\section*{Shrink law for critical area: limits and scaling}

\subsection*{Premises and general law}

Defects are discs whose centres form a uniform Poisson process of density $D$, all sizes included. Their diameters $x$ are independent, with normalised density
\begin{equation}
s(x)=\frac{2(p-1)}{(p+1)x_0}
\begin{cases} x/x_0, & x\le x_0,\\ (x_0/x)^p, & x\ge x_0,\end{cases}
\qquad p>1.
\end{equation}
The critical area $A(x)$ is the area of the set of centres at which a disc of diameter $x$ causes a fault. It vanishes below a smallest critical size $g$. Centres are counted within the chip outline, of area $S$, so $A\le S$ and the average $\bar A=\int_0^\infty A\,s\,dx$ converges. The mean number of faults per chip is $\lambda=D\bar A$; the yield is $Y=e^{-\lambda}$.

Multiply all layout lengths by $k$ at fixed $D$, $x_0$ and $p$; a shrink has $k<1$. For a geometric fault criterion, similarity gives $A_k(x)=k^2A(x/k)$. Substitute $x=ku$:
\begin{equation}\label{eq:shrink}
\bar A_k=k^3\int_g^\infty A(u)\,s(ku)\,du=k^{3-p}\bar A_1,
\qquad \min(g,kg)\ge x_0 .
\end{equation}
The condition puts all critical sizes of both layouts on the tail, where $s(ku)=k^{-p}s(u)$. Area supplies $k^2$; the number of defects above a scaled size supplies $k^{1-p}$. At $p=3$ these cancel: faults per chip are invariant, and faults per unit area scale as $k^{-2}$.

\subsection*{Dimensionless groups}

Model layout: parallel lines of width $w$ and gap $g$, without edge terms; faults are shorts. A disc bridges a gap if its centre lies in a strip of width $x-g$. The strips repeat with pitch $w+g$ and merge at $x=2g+w$. Hence $A/S$ rises linearly from 0 at $g$ to 1 at $2g+w$, then saturates.

The three lengths $kg$, $kw$, $x_0$ give two ratios,
\begin{equation}
z=\frac{kg}{x_0},\qquad r=2+\frac{w}{g}.
\end{equation}
Write $\lambda_k=Dk^2S\,\theta(z,r,p)$, with $\theta$ the probability that a defect causes a fault. Integration by parts gives
\begin{equation}\label{eq:theta}
\theta=\frac{1}{(r-1)z}\int_z^{rz}T(t)\,dt,\qquad
T(t)=\begin{cases}1-\dfrac{p-1}{p+1}\,t^2, & t\le1,\\ \dfrac{2\,t^{1-p}}{p+1}, & t\ge1,\end{cases}
\end{equation}
where $T(t)$ is the fraction of defects larger than $tx_0$. For $z\ge1$, with $p=2$ taken as a limit,
\begin{equation}\label{eq:tail}
\theta=\frac{2z^{1-p}\,(1-r^{2-p})}{(p+1)(p-2)(r-1)}.
\end{equation}
At $p=3$, $\theta=1/(2rz^2)$, and $\lambda_k$ sits on the plateau
\begin{equation}\label{eq:plateau}
\lambda_*=\frac{DSx_0^2}{2g(2g+w)}.
\end{equation}

\subsection*{Line width}

Expand \eqref{eq:plateau}:
\begin{equation}
\lambda_*\simeq\frac{DSx_0^2}{4g^2}\Bigl(1-\frac{w}{2g}\Bigr)\quad(w\ll 2g),\qquad
\lambda_*\simeq\frac{DSx_0^2}{2gw}\Bigl(1-\frac{2g}{w}\Bigr)\quad(w\gg 2g).
\end{equation}
The leading terms cross at $w=2g$. A pure shrink preserves $w/g$ and so stays in its regime.

\subsection*{Exponent}

Put $L=\ln(1/k)$. From \eqref{eq:shrink},
\begin{equation}
\lambda_k/\lambda_1=e^{(p-3)L}=1+(p-3)L+\dots
\end{equation}
A shrink lowers the fault count for $p<3$ and raises it for $p>3$. Near-invariance ends at $|p-3|L\sim1$.

As $p\to1$, \eqref{eq:tail} becomes
\begin{equation}
\theta\simeq1-(p-1)\Bigl[\ln z+\frac{r\ln r}{r-1}-\frac12\Bigr],
\end{equation}
so the fault count follows the chip area. For $(p-2)\ln r\gg1$, $\theta$ approaches the result for a linear rise without saturation, with relative correction $-r^{2-p}$.

\subsection*{Small $k$: the gap crosses the peak}

Take $p=3$ and define $\Phi=\lambda_k/\lambda_*=2rz^2\theta$. Splitting the integral \eqref{eq:theta} at $t=1$ gives
\begin{equation}\label{eq:phi}
\Phi=\begin{cases}
1, & z\ge1,\\
1-\dfrac{r(1-z)^3(3+z)}{3(r-1)}, & 1/r\le z\le1,\\
2rz^2\Bigl[1-\dfrac{r^2+r+1}{6}\,z^2\Bigr], & z\le1/r.
\end{cases}
\end{equation}
Invariance ends at $k=x_0/g$, with a cubic onset: $1-\Phi\simeq4r(1-z)^3/[3(r-1)]$. For $z\to0$, $\theta\to1$ and $\lambda_k\simeq Dk^2S$. This asymptote meets the plateau at $z=1/\sqrt{2r}$.

\subsection*{Large $k$: a largest defect}

Remove defects larger than $x_m$, leaving the number of smaller ones unchanged. This adds the group $y=kg/x_m$. For $p=3$ and $z\ge1$, integrating $A_ks$ up to $x_m$ gives
\begin{equation}\label{eq:cut}
\Phi=\begin{cases}
1-ry^2, & y\le1/r,\\
\dfrac{r(1-y)^2}{r-1}, & 1/r\le y\le1,\\
0, & y\ge1.
\end{cases}
\end{equation}
The crossover $y=1/r$ lies where the saturation size reaches $x_m$. With $y_1=g/x_m\ll1/r$, a shrink raises the fault count:
\begin{equation}
\frac{\lambda_k}{\lambda_1}=\frac{1-rk^2y_1^2}{1-ry_1^2}\simeq1+r(1-k^2)\,y_1^2 .
\end{equation}
For a tolerance $\delta<1/r$, the plateau holds to within $\delta$ throughout $x_0/g\le k\le(x_m/g)\sqrt{\delta/r}$.

\subsection*{Fault count}

Good chips per unit wafer area number $Y/(k^2S)$. Under \eqref{eq:shrink}, scaling multiplies this by
\begin{equation}
G=k^{-2}\exp\bigl[-\lambda_1(k^{3-p}-1)\bigr].
\end{equation}
At $p=3$, $G=k^{-2}$ for any $\lambda_1$. For small $\lambda_1$, $G\simeq k^{-2}[1-\lambda_1(k^{3-p}-1)]$. For $p>3$ and $k<1$, $G$ falls exponentially with $\lambda_1$ and drops below 1 at
\begin{equation}
\lambda_c=\frac{2L}{e^{(p-3)L}-1}=\frac{2}{p-3}-L+O(p-3).
\end{equation}

\subsection*{A $0.7\times$ shrink of a logic chip}

Take $p=3$. Represent the chip by one line array with assumed parameters $S=1$ cm$^2$, $g=50$ nm, $w=50$ nm, $x_0=20$ nm and $D=20$ cm$^{-2}$. The results belong to this model.

The shrink takes $z$ from 2.50 to 1.75, both on the plateau. Before and after, $\bar A=2.67$ mm$^2$, $\lambda=0.533$ and $Y=0.587$. Good chips per wafer area rise by $G=2.04$. Refilling the original area with shrunk lines instead gives $\lambda_*/k^2=1.09$ and $Y=0.337$.

Invariance ends at $k=0.40$, and the area asymptote meets the plateau at $k=0.163$. For $n$ successive shrinks, \eqref{eq:phi} gives:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $k$ & $z$ & $\Phi$ & $Y$\\ \hline
0 & 1 & 2.50 & 1 & 0.587\\
1 & 0.7 & 1.75 & 1 & 0.587\\
2 & 0.49 & 1.225 & 1 & 0.587\\
3 & 0.343 & 0.858 & 0.994 & 0.588\\
4 & 0.240 & 0.600 & 0.885 & 0.624\\
5 & 0.168 & 0.420 & 0.667 & 0.701\\
6 & 0.118 & 0.294 & 0.422 & 0.799
\end{tabular}
\end{center}

With an assumed cutoff $x_m=1000$ nm, the crossover of \eqref{eq:cut} lies at $k=6.67$, and the first shrink raises $\lambda$ by 0.39\%. Without a cutoff, assumed exponents $p=2.5$ and $p=3.5$ give $\lambda_k/\lambda_1=0.837$ and 1.20 for that shrink; the latter has $\lambda_c=3.65$. Either change of exponent breaks the invariance more than this cutoff does.

The two departures from invariance are compared over a wide range of $k$ in the plot of $\lambda_k/\lambda_1$, at fixed $g=50$ nm, $w=50$ nm and $x_0=20$ nm. Above $k=0.40$ the curves without a cutoff follow $k^{3-p}$, flat only at $p=3$, while the cutoff $x_m=1000$ nm matters little near $k=1$ and bends the plateau down as $k$ approaches 6.67. Below $k=0.40$ the gap is smaller than $x_0$, and all curves turn towards the area law $\lambda_k\propto k^2$.

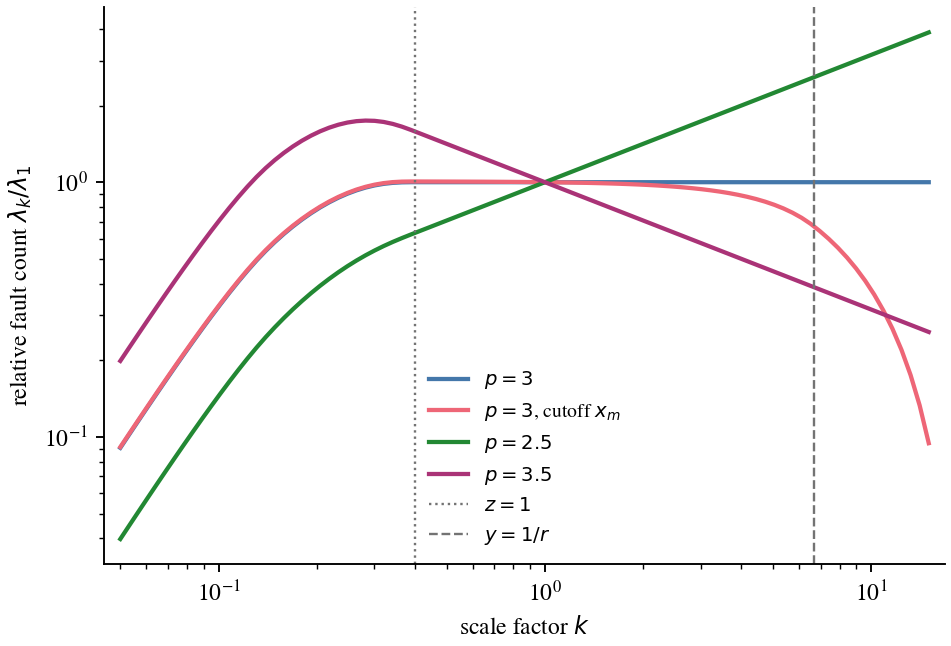

